## Appendix: Machlup spectrum of random telegraph noise from one defect

### 1. Result and conventions

A single defect exchanges one electron with the channel of a monolayer MoS2 transistor. Let $n(t)=0$ when the defect is empty and $n(t)=1$ when it is filled, that is, when it holds one more electron. The drain current is

$$I(t)=I_0-\Delta I\,n(t), \tag{1}$$

with a fixed step $\Delta I$. The mean time spent empty before a capture is $\tau_c$, and the mean time spent filled before an emission is $\tau_e$. Write $\omega=2\pi f$ and

$$\lambda=\frac1{\tau_c}+\frac1{\tau_e}. \tag{2}$$

The spectral density is one-sided, defined for $f>0$ as

$$S(f)=\lim_{\Theta\to\infty}\frac{2}{\Theta}\left\langle\left|\int_0^\Theta I(t)\,e^{-i\omega t}dt\right|^2\right\rangle. \tag{3}$$

A constant part of $I$ adds to the integral a term of modulus at most $2/\omega$ times that constant. This term stays bounded as $\Theta$ grows, so the constant drops out of $S$ at every $f>0$. The spectrum of $I$ is therefore $\Delta I^2$ times the spectrum of $n$, and the sign of the step does not matter.

The internal states of the defect, electronic and vibrational, have the partition functions

$$Z_0=g_0e^{-A_0/k_BT},\qquad Z_1=g_1e^{-A_1/k_BT} \tag{4}$$

for the empty and the filled defect. Here $g_0$ and $g_1$ are the electronic degeneracies, and $A_0$ and $A_1$ are the free energies without the degeneracy terms. The defect level is $E_t=A_1-A_0$, measured from the same energy zero as the Fermi level $E_F$ of the channel.

The result has three parts. The spectrum is

$$S(f)=\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\left[\lambda^2+(2\pi f)^2\right]}. \tag{5}$$

The two mean times are tied by

$$\frac{\tau_c}{\tau_e}=\frac{g_0}{g_1}\,e^{(E_t-E_F)/k_BT}. \tag{6}$$

With the occupation $f_t=\tau_e/(\tau_c+\tau_e)$, the total power is

$$P=\int_0^\infty S(f)\,df=\Delta I^2f_t(1-f_t). \tag{7}$$

At fixed $\Delta I$, $T$ and $E_t$, this power is largest where $f_t=1/2$, which is at

$$E_F=E^*=E_t+k_BT\ln\frac{g_0}{g_1}. \tag{8}$$

The maximum lies at $E_F=E_t$ if and only if $g_0=g_1$.

### 2. First derivation: equilibrium ensemble and correlation function

**Occupation.** The channel is a reservoir of electrons at temperature $T$ and Fermi level $E_F$, weakly coupled to the defect. In the grand canonical ensemble the empty defect has weight $Z_0$ and the filled defect has weight $Z_1e^{E_F/k_BT}$. With (4), the probability $f_t$ of finding the defect filled obeys

$$\frac{f_t}{1-f_t}=\frac{Z_1}{Z_0}e^{E_F/k_BT}=\frac{g_1}{g_0}e^{-(E_t-E_F)/k_BT}. \tag{9}$$

**Mean times.** Let the transitions be memoryless, with rate $1/\tau_c$ out of the empty state and $1/\tau_e$ out of the filled state. The probability $p(t)$ that the defect is filled then obeys the master equation

$$\frac{dp}{dt}=\frac{1-p}{\tau_c}-\frac{p}{\tau_e}=\frac1{\tau_c}-\lambda p. \tag{10}$$

Its stationary value is

$$\frac{1}{\lambda\tau_c}=\frac{\tau_e}{\tau_c+\tau_e}. \tag{11}$$

In equilibrium this stationary value is the ensemble probability $f_t$. Hence $f_t/(1-f_t)=\tau_e/\tau_c$, and the reciprocal of (9) is the ratio (6).

**Correlation function.** Suppose that the defect is filled at time zero. The solution of (10) with $p(0)=1$ is

$$p(t)=f_t+(1-f_t)e^{-\lambda t},\qquad t\ge0. \tag{12}$$

The product $n(0)n(t)$ equals 1 if the defect is filled at both times and 0 otherwise. Its mean is the probability $f_t$ of being filled at time zero, times the conditional probability (12). Subtracting the squared mean gives the covariance

$$C(t)=f_t\,p(t)-f_t^2=f_t(1-f_t)e^{-\lambda t}. \tag{13}$$

The process is stationary, so $C(-t)=C(t)$.

**Spectrum.** The covariance is integrable, so the Wiener–Khinchin theorem applies. For the one-sided density (3) it reads

$$S(f)=4\,\Delta I^2\int_0^\infty C(t)\cos(\omega t)\,dt. \tag{14}$$

One factor 2 comes from folding negative frequencies onto positive ones, the other from folding negative times onto positive ones. The integral of $e^{-\lambda t}\cos\omega t$ from zero to infinity is $\lambda/(\lambda^2+\omega^2)$, so

$$S(f)=4\,\Delta I^2f_t(1-f_t)\frac{\lambda}{\lambda^2+\omega^2}. \tag{15}$$

The prefactor simplifies through

$$f_t(1-f_t)\lambda=\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}\,\frac{\tau_c+\tau_e}{\tau_c\tau_e}=\frac1{\tau_c+\tau_e}, \tag{16}$$

and (15) becomes the Machlup spectrum (5).

**Power.** The inverse of the cosine transform (14), taken at $t=0$, states that the integral of $S$ over positive frequencies is the variance $\Delta I^2C(0)$. By (13) this is $\Delta I^2f_t(1-f_t)$, as in (7).

To find the maximum, differentiate (9) at fixed $T$ and $E_t$:

$$\frac{df_t}{dE_F}=\frac{f_t(1-f_t)}{k_BT}>0. \tag{17}$$

At fixed $\Delta I$ it follows that

$$\frac{dP}{dE_F}=\Delta I^2(1-2f_t)\frac{f_t(1-f_t)}{k_BT}. \tag{18}$$

The power rises while $f_t<1/2$ and falls once $f_t>1/2$. Setting $f_t=1/2$ in (9) gives (8).

### 3. Second derivation: transition rates and sums over cycles

This route uses neither the grand canonical weight of the defect nor a correlation function. The ratio of the mean times comes from microscopic rates, and the spectrum comes from the Fourier integral of the switching record itself.

**Microscopic rates.** Let $i$ label the internal states of the empty defect, with energies $\varepsilon_i$, and $j$ those of the filled defect, with energies $\varepsilon_j$. An electron in channel state $s$ has energy $E_s$. To lowest order in the coupling $V$, Fermi's golden rule gives the rate

$$w_{ij}^s=\frac{2\pi}{\hbar}|V_{ij}^s|^2\,\delta(\varepsilon_i+E_s-\varepsilon_j) \tag{19}$$

for capture from $s$, and the same rate for the reverse emission into $s$. Between transitions the internal states are thermally populated. Averaging over the initial states and summing over the final ones gives

$$k_c^s=\sum_{ij}\frac{e^{-\varepsilon_i/k_BT}}{Z_0}w_{ij}^s,\qquad k_e^s=\sum_{ij}\frac{e^{-\varepsilon_j/k_BT}}{Z_1}w_{ij}^s. \tag{20}$$

The delta function allows $\varepsilon_j$ to be replaced by $\varepsilon_i+E_s$ in the second sum. With (4),

$$k_e^s=\frac{Z_0}{Z_1}e^{-E_s/k_BT}k_c^s=\frac{g_0}{g_1}e^{(E_t-E_s)/k_BT}k_c^s. \tag{21}$$

**Mean times.** Capture needs an occupied channel state and emission needs an empty one. With the Fermi occupation $p_s=1/(1+e^{(E_s-E_F)/k_BT})$, the total rates are

$$\frac1{\tau_c}=\sum_sp_sk_c^s,\qquad \frac1{\tau_e}=\sum_s(1-p_s)k_e^s. \tag{22}$$

The Fermi function satisfies $1-p_s=p_se^{(E_s-E_F)/k_BT}$. Inserting this and (21) into the second sum cancels $E_s$ from the exponent in each term:

$$\frac1{\tau_e}=\frac{g_0}{g_1}e^{(E_t-E_F)/k_BT}\sum_sp_sk_c^s=\frac{g_0}{g_1}e^{(E_t-E_F)/k_BT}\frac1{\tau_c}. \tag{23}$$

This is (6). The density of channel states and the coupling strengths set the size of both times, but they cancel from the ratio.

**Cycles.** Let the record start with a capture at $t_1=0$. Cycle $k$ starts at $t_k$; the defect stays filled for a time $u_k$ and then empty for a time $v_k$, so that $t_{k+1}=t_k+u_k+v_k$. All these durations are independent, with means $\tau_e$ for $u_k$ and $\tau_c$ for $v_k$. The filled interval of cycle $k$ contributes $e^{-i\omega t_k}a_k$ to the Fourier integral of $n$, where

$$a_k=\frac{1-e^{-i\omega u_k}}{i\omega}. \tag{24}$$

Let $z_k=e^{-i\omega(u_k+v_k)}$ be the phase factor gained in one cycle. Define the averages $\chi_1=\langle e^{-i\omega u}\rangle$ and $\chi_0=\langle e^{-i\omega v}\rangle$, so that $\langle z\rangle=\chi_0\chi_1$, and take $\chi_0\chi_1\neq1$. Define also

$$b=\frac{\langle a\rangle}{1-\chi_0\chi_1},\qquad D_k=e^{-i\omega t_k}(a_k+bz_k-b). \tag{25}$$

The choice of $b$ gives $D_k$ zero mean for any given history of the earlier cycles. Since $e^{-i\omega t_k}z_k=e^{-i\omega t_{k+1}}$, the terms with $b$ telescope:

$$\sum_{k=1}^Ke^{-i\omega t_k}a_k=\sum_{k=1}^KD_k+b\left(e^{-i\omega t_1}-e^{-i\omega t_{K+1}}\right). \tag{26}$$

**Long records.** Let $K$ be the number of cycles that start before time $\Theta$. The Fourier integral of $n$ over the record differs from the left side of (26) by at most $2/\omega$ in modulus, because the last filled interval may extend beyond $\Theta$. The last term of (26) has modulus at most $2|b|$. Both remain bounded as $\Theta$ grows.

Whether cycle $k$ starts before $\Theta$ is decided by the earlier cycles alone. The $D_k$ that enter the sum therefore still have zero conditional mean, and products of two different ones average to zero. With $\sigma^2=\langle|D_k|^2\rangle$, the mean square of the sum is $\sigma^2\langle K\rangle$. The elementary renewal theorem gives $\langle K\rangle/\Theta\to1/(\tau_c+\tau_e)$. The bounded terms, and by the Cauchy–Schwarz inequality their cross terms with the sum, vanish after division by $\Theta$. Definition (3) becomes

$$S(f)=\frac{2\,\Delta I^2\sigma^2}{\tau_c+\tau_e}. \tag{27}$$

**Variance per cycle.** By (25) the mean of $a+bz$ is $b$. Since $|z|=1$,

$$\sigma^2=\langle|a+bz|^2\rangle-|b|^2=\langle|a|^2\rangle+2\,\mathrm{Re}\left(b\langle a^*z\rangle\right). \tag{28}$$

The first average is $\langle|a|^2\rangle=(2/\omega^2)\,\mathrm{Re}(1-\chi_1)$. For the second, (24) gives $a^*e^{-i\omega u}=a$, and $v$ is independent of $u$, so $\langle a^*z\rangle=\chi_0\langle a\rangle=\chi_0(1-\chi_1)/(i\omega)$. Inserting both,

$$\sigma^2=\frac2{\omega^2}\mathrm{Re}\left[(1-\chi_1)-\frac{\chi_0(1-\chi_1)^2}{1-\chi_0\chi_1}\right]=\frac2{\omega^2}\mathrm{Re}\,\frac{(1-\chi_0)(1-\chi_1)}{1-\chi_0\chi_1}. \tag{29}$$

Up to this point the distributions of the durations have not been specified.

**Exponential durations.** The rates (22) are constant in time, so both durations are exponentially distributed, and

$$\chi_1=\frac1{1+i\omega\tau_e},\qquad\chi_0=\frac1{1+i\omega\tau_c}. \tag{30}$$

The fraction in (29) becomes

$$\frac{-\omega^2\tau_c\tau_e}{i\omega(\tau_c+\tau_e)-\omega^2\tau_c\tau_e}=\frac{\omega}{\omega-i\lambda}, \tag{31}$$

whose real part is $\omega^2/(\omega^2+\lambda^2)$. Hence $\sigma^2=2/(\omega^2+\lambda^2)$, and (27) is the Machlup spectrum (5).

**Power.** The integral of $1/(\lambda^2+4\pi^2f^2)$ over positive $f$ is $1/(4\lambda)$. Integrating (5) therefore gives

$$P=\frac{\Delta I^2}{(\tau_c+\tau_e)\lambda}=\Delta I^2\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}. \tag{32}$$

Over many cycles the defect is filled for the fraction $f_t=\tau_e/(\tau_c+\tau_e)$ of the time, which turns (32) into (7). The maximum follows without differentiation from

$$\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}=\frac14-\frac{(\tau_c-\tau_e)^2}{4(\tau_c+\tau_e)^2}. \tag{33}$$

The power reaches its largest value $\Delta I^2/4$ when $\tau_c=\tau_e$. By (23) this occurs at the Fermi level (8).

### 4. Values for a model transistor

Take a model monolayer MoS2 transistor at 300 K. The current step is assumed to be 5 nA, and the mean emission time is assumed to be 4 ms. The degeneracies are assumed to be $g_0=1$ and $g_1=2$, as for a level that is a spin singlet when empty and a spin doublet when filled. The gate is set so that $E_t-E_F$ has the assumed value 50 meV. All values below belong to this model.

| Quantity | Source | Value |
|---|---|---|
| $\tau_c$ | (6) | 13.8 ms |
| $f_t$ | $\tau_e/(\tau_c+\tau_e)$ | 0.224 |
| corner frequency $\lambda/2\pi$ | (2) | 51.3 Hz |
| limit of $S$ for $f\to0$ | (5) | 0.0540 nA²/Hz |
| total power $P$ | (7) | 4.35 nA² |
| rms current fluctuation $\sqrt P$ | (7) | 2.09 nA |

At the corner frequency $S$ is half its low-frequency limit, because the two terms in the bracket of (5) are then equal.

Combining (6), (7) and (8) gives the power as a function of the Fermi level:

$$P=\frac{\Delta I^2}{4\cosh^2\left[(E_F-E^*)/2k_BT\right]}. \tag{34}$$

In the model, $E^*$ lies 17.9 meV below $E_t$. At $E_F=E_t$ the occupation is 2/3, and the power is 8/9 of its maximum. Half the maximum is reached where the hyperbolic cosine equals $\sqrt2$, so the full width at half maximum is $4k_BT\ln(1+\sqrt2)$, or 91.1 meV.

The power peaks below $E_t$ for the model degeneracies $g_0=1$ and $g_1=2$, but exactly at $E_t$ for equal degeneracies, with the same height and width in both cases. The curves show (34) against $E_F-E_t$, with the temperature held at 300 K and the current step at 5 nA.

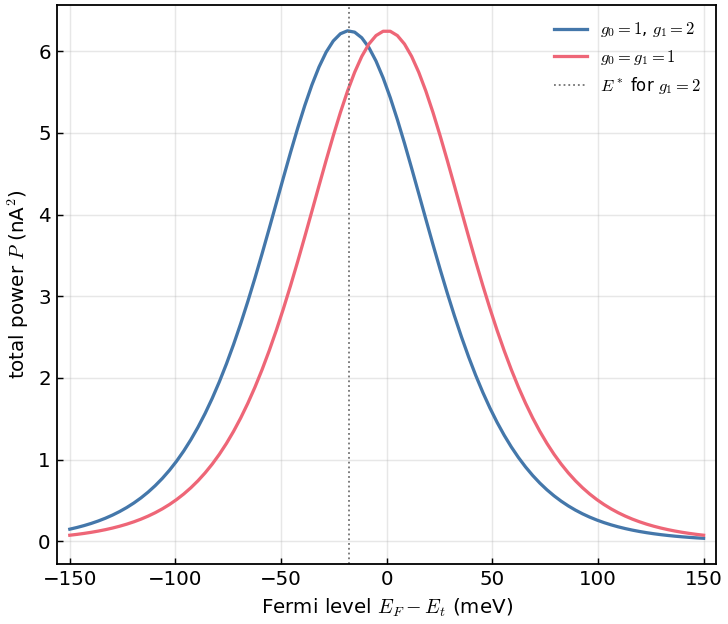

Equation (5) is unchanged when $\tau_c$ and $\tau_e$ are exchanged. One spectrum with a known $\Delta I$ thus fixes the pair of times, but not which of them belongs to capture. A small upward shift of $E_F$ at fixed $\Delta I$ decides between the two assignments: by (18) the power rises if $\tau_c>\tau_e$ and falls if $\tau_c<\tau_e$.

### 5. What each route assumes

**Both routes** assume two charge states, instantaneous switching, and a current step that depends neither on time nor, for the position of the maximum, on $E_F$. Both take the channel at the defect to be in equilibrium, with one temperature and one Fermi level, and the defect to exchange electrons with this channel alone. Both hold $T$ and $E_t$ fixed while $E_F$ moves.

**The first route** assumes:

- coupling weak enough for the defect to have the grand canonical weights $Z_0$ and $Z_1e^{E_F/k_BT}$;
- memoryless transitions, from which the master equation (10) follows;
- a stationary process whose stationary occupation is the equilibrium one;
- an integrable covariance, which suffices for the Wiener–Khinchin theorem; (13) satisfies this.

It needs no model of the transition mechanism and no independent-electron picture of the channel.

**The second route** assumes:

- golden-rule transitions of one electron between the defect and independent channel states with Fermi occupations;
- internal states of the defect that are thermally populated between transitions, so that the rates are constant in time;
- independent durations with finite means, for the sum over cycles;
- exponential durations, which follow from the constant rates and enter at (30).

It needs no equilibrium weight for the defect as a whole, since the occupation follows from the rates. Equations (27) and (29) together also give the spectrum for independent durations that are not exponential, at frequencies where $\chi_0\chi_1\neq1$.